# Ostwald ripening of metal islands through the vapour: why does my mean radius come out too large?

## Question

A thin metal electrode on an alumina film has broken up into separate islands. I want the mean island radius after an anneal of 36000 s at 1200 K, starting from a mean of 40 nm.

My model has these premises:

- Each island is a hemisphere of radius $R$ with an isotropic surface energy $\sigma$.
- Metal moves from island to island through the vapour, and none migrates along the alumina.
- The vapour is well mixed, so every island surface meets the same pressure $p_v$. Evaporation and condensation at the surface set the rate (interface-reaction control).
- The cavity is sealed, and the metal held in the vapour is left out of the balance. The total volume of the islands is therefore constant.
- The size distribution has its self-similar shape from the start of the anneal.

**Rate law.** Let $\Omega$ be the volume per atom in the solid, $m$ the mass of a vapour atom and $p_0$ the equilibrium pressure over a flat surface. For an ideal monatomic vapour, the Gibbs–Thomson relation, linearised for $R\gg\ell$, reads

$$p(R)=p_0\left(1+\frac{\ell}{R}\right),\qquad \ell=\frac{2\sigma\Omega}{k_BT}.$$

With a sticking probability assumed to be 1, the Hertz–Knudsen net flux onto an island is $[p_v-p(R)]/\sqrt{2\pi mk_BT}$. A hemisphere has volume $2\pi R^3/3$ and exposed area $2\pi R^2$, so $dR/dt$ is $\Omega$ times this flux. I write $p_v=p_0(1+\ell/R^*)$, which defines $R^*$ as the radius that neither grows nor shrinks. Then

$$\frac{dR}{dt}=k\left(\frac1{R^*}-\frac1R\right),\qquad k=\frac{\Omega\,p_0\,\ell}{\sqrt{2\pi mk_BT}}.$$

The model applies this linear law down to $R=0$.

**Parameters.** For a model metal I assume $m=$ 100 amu, $\sigma=$ 2 J/m², $\Omega=$ 0.015 nm³ and $p_0=$ 5 × 10⁻⁴ Pa. These give $\ell=$ 3.62 nm, less than a tenth of the initial mean radius, and $k=$ 0.207 nm²/s.

### My attempt, which is wrong

The result below is wrong, because the metal balance does not close. I can't find the faulty line.

**Line 1.** With $u=R/R^*$ and $\tau=\ln[R^*(t)/R^*(0)]$, the rate law becomes

$$\frac{du}{d\tau}=\gamma\left(1-\frac1u\right)-u=-\frac{u^2-\gamma u+\gamma}{u},\qquad \gamma=\frac{k}{R^*\,dR^*/dt}.$$

**Line 2.** Wagner's solution belongs to the double root of the numerator, $\gamma=4$ at $u=2$. Hence $R^*\,dR^*/dt=k/4$, so $R^{*2}$ rises at the rate $k/2$, and the largest island has radius $2R^*$.

**Line 3.** The critical radius is the mean radius, $R^*=\langle R\rangle$, as in diffusion-controlled ripening.

**Line 4.** Therefore

$$\langle R\rangle^2=\langle R\rangle_0^2+\frac{kt}{2},\qquad R_{\max}=2\langle R\rangle .$$

This gives a mean radius of 72.9 nm after the anneal and a largest radius of 146 nm. Which line is at fault, and by how much is the result off?

---

## Answer

Line 3 is at fault. Under interface control the critical radius is $\langle R^2\rangle/\langle R\rangle$, which exceeds the mean radius as soon as the islands differ in size. Lines 1 and 2 stand.

### The symptom: metal from nowhere

Take three islands with radii $a$, $2a$ and $3a$. Their mean radius is $2a$. The total volume changes at the rate $2\pi\sum R^2\,dR/dt$, so your premises require this sum to vanish. With $R^*=2a$ the three terms are

$$\sum R^2\frac{dR}{dt}=k\left(-\frac a2+0+\frac{3a}{2}\right)=ka .$$

The sum is positive: the large island gains more metal than the small one gives up, and the middle one supplies nothing.

For any population, putting $R^*=\langle R\rangle$ into the rate law gives

$$\left\langle R^2\frac{dR}{dt}\right\rangle=k\,\frac{\langle R^2\rangle-\langle R\rangle^2}{\langle R\rangle}.$$

The numerator is the variance of the radii. Line 3 therefore creates metal whenever the islands are not all of one size.

### The faulty line

The critical radius is fixed by the balance of metal, and the balance depends on the rate law. Compare the two cases.

**Diffusion control.** Here $dR/dt=(K/R)(1/R^*-1/R)$ with a constant $K$. The balance is

$$\sum R^2\frac{dR}{dt}=K\sum\left(\frac{R}{R^*}-1\right)=0\quad\Rightarrow\quad R^*=\langle R\rangle .$$

**Interface control.** The factor $1/R$ in front is absent, so each term carries one more power of $R$:

$$\sum R^2\frac{dR}{dt}=k\sum\left(\frac{R^2}{R^*}-R\right)=0\quad\Rightarrow\quad R^*=\frac{\langle R^2\rangle}{\langle R\rangle}.$$

For the three islands this gives $R^*=14a^2/(6a)=7a/3$, and the sum vanishes. The middle island, which line 3 holds fixed, now shrinks, and the large one grows more slowly.

Line 3 carries the first result over to the second rate law. To repair line 4 we need the ratio $\langle R\rangle/R^*$, and that requires the size distribution.

### The mended derivation

**Why $\gamma=4$.** Let $R^*$ grow with a constant $\gamma>0$, and let the population have a largest island.

- If $\gamma<4$, the numerator $u^2-\gamma u+\gamma$ is positive for every $u$. Every island then reaches $u=0$ within a finite $\tau$, and no metal is left. This contradicts the balance.
- If $\gamma>4$, there are two roots $u_1<u_2$. Any island above $u_1$ moves towards $u_2$, so its volume ends up growing as $R^{*3}$ without bound. This contradicts the balance too. A population with no island above $u_1$ escapes the argument, and I exclude such specially truncated populations as a premise.
- The value $\gamma=4$ remains, with

$$w(u)\equiv\frac{du}{d\tau}=-\frac{(2-u)^2}{u}.$$

An island that starts above $u=2$ stays above it, and its volume would again grow without bound. The self-similar population therefore lies in $0<u<2$. From $\gamma=4$,

$$R^{*2}(t)=R^{*2}(0)+\frac{kt}{2},$$

which becomes $R^{*2}=kt/2$ if $R^*(0)=0$.

**The distribution.** Let $n$ be the number of islands and $g(u)$ their normalised distribution. The shape $g$ is fixed, so the total volume is proportional to $nR^{*3}$. It is constant, which gives $n\propto e^{-3\tau}$. Conservation of islands along the $u$ axis,

$$\frac{\partial (ng)}{\partial\tau}+\frac{\partial(ngw)}{\partial u}=0,$$

then reduces to

$$\frac{d(gw)}{du}=3g\quad\Rightarrow\quad\frac{d\ln|gw|}{du}=\frac3w=-\frac{3u}{(2-u)^2}.$$

An antiderivative of $u/(2-u)^2$ is $2/(2-u)+\ln(2-u)$. Hence $|gw|\propto(2-u)^{-3}e^{-6/(2-u)}$. Dividing by $|w|$ and using $6/(2-u)=3+3u/(2-u)$ gives

$$g(u)=C\,\frac{u}{(2-u)^5}\exp\left(-\frac{3u}{2-u}\right).$$

To fix $C$, integrate $d(gw)/du=3g$ from 0 to 2. The right side gives 3. On the left, $gw$ vanishes at $u=2$ and tends to $-C/8$ at $u=0$, so the left side is $C/8$. Therefore $C=24$:

$$\boxed{g(u)=\frac{24\,u}{(2-u)^5}\exp\left(-\frac{3u}{2-u}\right),\quad 0<u<2}$$

and $g=0$ for $u\ge2$.

**The mean.** Substitute $y=u/(2-u)$, so that $u=2y/(1+y)$ and

$$g\,du=3y(1+y)^2e^{-3y}\,dy .$$

The first two moments are

$$\langle u\rangle=6\int_0^\infty(y^2+y^3)e^{-3y}dy=\frac89,\qquad
\langle u^2\rangle=12\int_0^\infty y^3e^{-3y}dy=\frac89 .$$

Their equality is the metal balance again: $\langle R^2\rangle/\langle R\rangle=R^*\langle u^2\rangle/\langle u\rangle=R^*$. With line 3, $u$ would be $R/\langle R\rangle$ and would need a mean of 1, which this distribution does not have.

The repaired line 4 is

$$\boxed{\langle R\rangle=\frac89R^*,\qquad \langle R\rangle^2=\langle R\rangle_0^2+\frac{32}{81}\,kt,\qquad R_{\max}=2R^*=\frac94\langle R\rangle}$$

### A check by a second route

The growth of the mean can be found without differentiating $\langle R\rangle=\tfrac89R^*$. Islands that vanish do so at $R=0$ and take no radius out of the sum $n\langle R\rangle$. That sum therefore changes through the motion of the surviving islands:

$$\frac{d\langle R\rangle}{dt}=\left\langle\frac{dR}{dt}\right\rangle-\frac{\langle R\rangle}{n}\frac{dn}{dt}.$$

For the first term, $\langle1/u\rangle=\tfrac32\int_0^\infty(1+y)^3e^{-3y}dy=13/9$, so

$$\left\langle\frac{dR}{dt}\right\rangle=\frac{k}{R^*}\left(1-\frac{13}{9}\right)=-\frac{4k}{9R^*}.$$

For the second, $n\propto R^{*-3}$ and $dR^*/dt=k/(4R^*)$ give a contribution of $+2k/(3R^*)$. The sum is

$$\frac{d\langle R\rangle}{dt}=\frac{2k}{9R^*}=\frac89\,\frac{dR^*}{dt},$$

in agreement with the boxed result. The average surviving island is shrinking, and the mean rises because the smallest islands drop out of the count.

### The size of the error for your islands

All numbers here belong to the model with your assumed parameters. The fraction of islands left follows from $n\propto\langle R\rangle^{-3}$.

| After the anneal | With $R^*=\langle R\rangle$ (wrong) | Mended |
|---|---|---|
| Mean radius (nm) | 72.9 | 67.4 |
| Rise of the mean (nm) | 32.9 | 27.4 |
| Largest radius (nm) | 146 | 152 |
| Fraction of islands left | 0.165 | 0.209 |

The slip overstates the mean radius by 8.3 % and its rise by 20 %.

**How the error develops.** Both formulas start from the same mean. As $t$ increases, the ratio of the wrong mean to the mended one climbs from 1 towards $9/8$. The largest radius errs the other way: the wrong value is too small, because line 3 starts $R^*$ at $\langle R\rangle_0$ instead of $\tfrac98\langle R\rangle_0$. That error fades, since both versions of $R^{*2}$ then rise at the same rate $k/2$.

The two curves for the mean radius start together and draw apart as the anneal goes on. They are plotted against time with the two for the largest radius, whose gap narrows instead. The temperature is held at 1200 K, the initial mean is 40 nm, and the model metal keeps its assumed parameters.

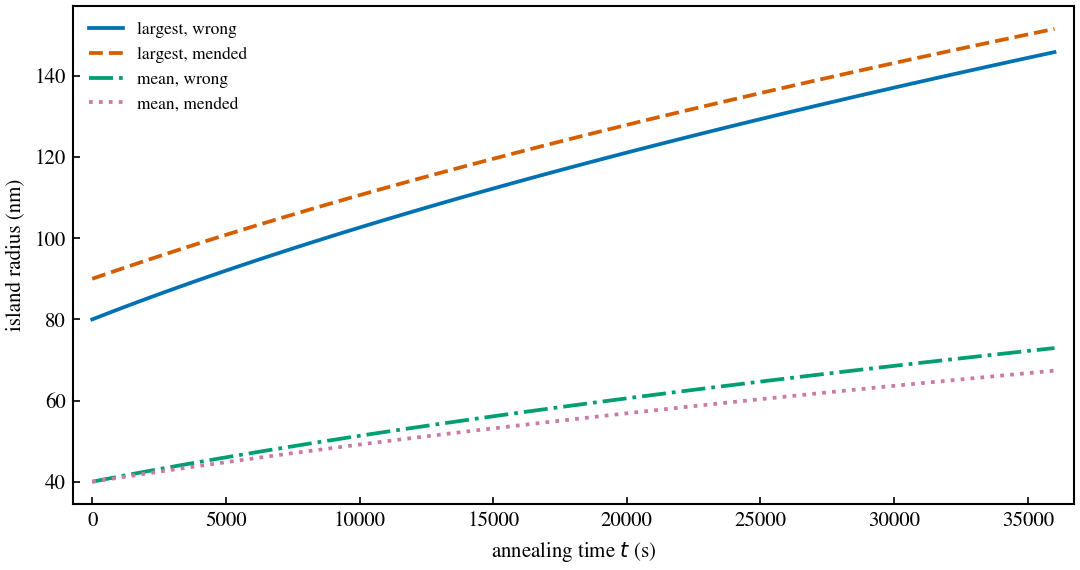

**An island of mean size.** Line 3 says that it keeps its radius. In fact

$$\left.\frac{dR}{dt}\right|_{R=\langle R\rangle}=\frac{k}{R^*}\left(1-\frac98\right)=-\frac{k}{8R^*},$$

so at the start of your anneal it shrinks at 5.74 × 10⁻⁴ nm/s.

**The false source of metal.** Put $R^*=\langle R\rangle$ into the rate law for your initial population. The variance formula, with the moments of $g$, gives a relative volume growth of

$$\frac1V\frac{dV}{dt}=\frac{3k\left(\langle R^2\rangle-\langle R\rangle^2\right)}{\langle R\rangle\langle R^3\rangle}=\frac{k}{3\langle u^3\rangle R^{*2}},$$

where $R^*$ on the right is the correct critical radius, $\tfrac98\langle R\rangle_0=$ 45.0 nm, and $\langle u^3\rangle=$ 0.957. Held at this initial rate, the metal on the film would double in 2.81 × 10⁴ s.

**Reading $k$ from data.** Suppose you run the argument backwards and extract $k$ from a measured rise $\Delta\langle R\rangle^2$ over a time $t$. Line 4 gives $2\Delta\langle R\rangle^2/t$, whereas the mended law gives

$$k=\frac{81}{32}\,\frac{\Delta\langle R\rangle^2}{t}.$$

The slip makes $k$ too small by the factor $64/81$, that is by 21 %. Since $k\propto p_0$, a vapour pressure deduced from it with the other parameters fixed is too small by the same factor. This percentage does not depend on the assumed parameters.

From a list of measured radii, compute the critical radius as $R^*=\sum R^2/\sum R$. This form needs the rate law and the metal balance, but not the self-similar shape. The factor $9/8$ between $R^*$ and the mean requires that shape as well.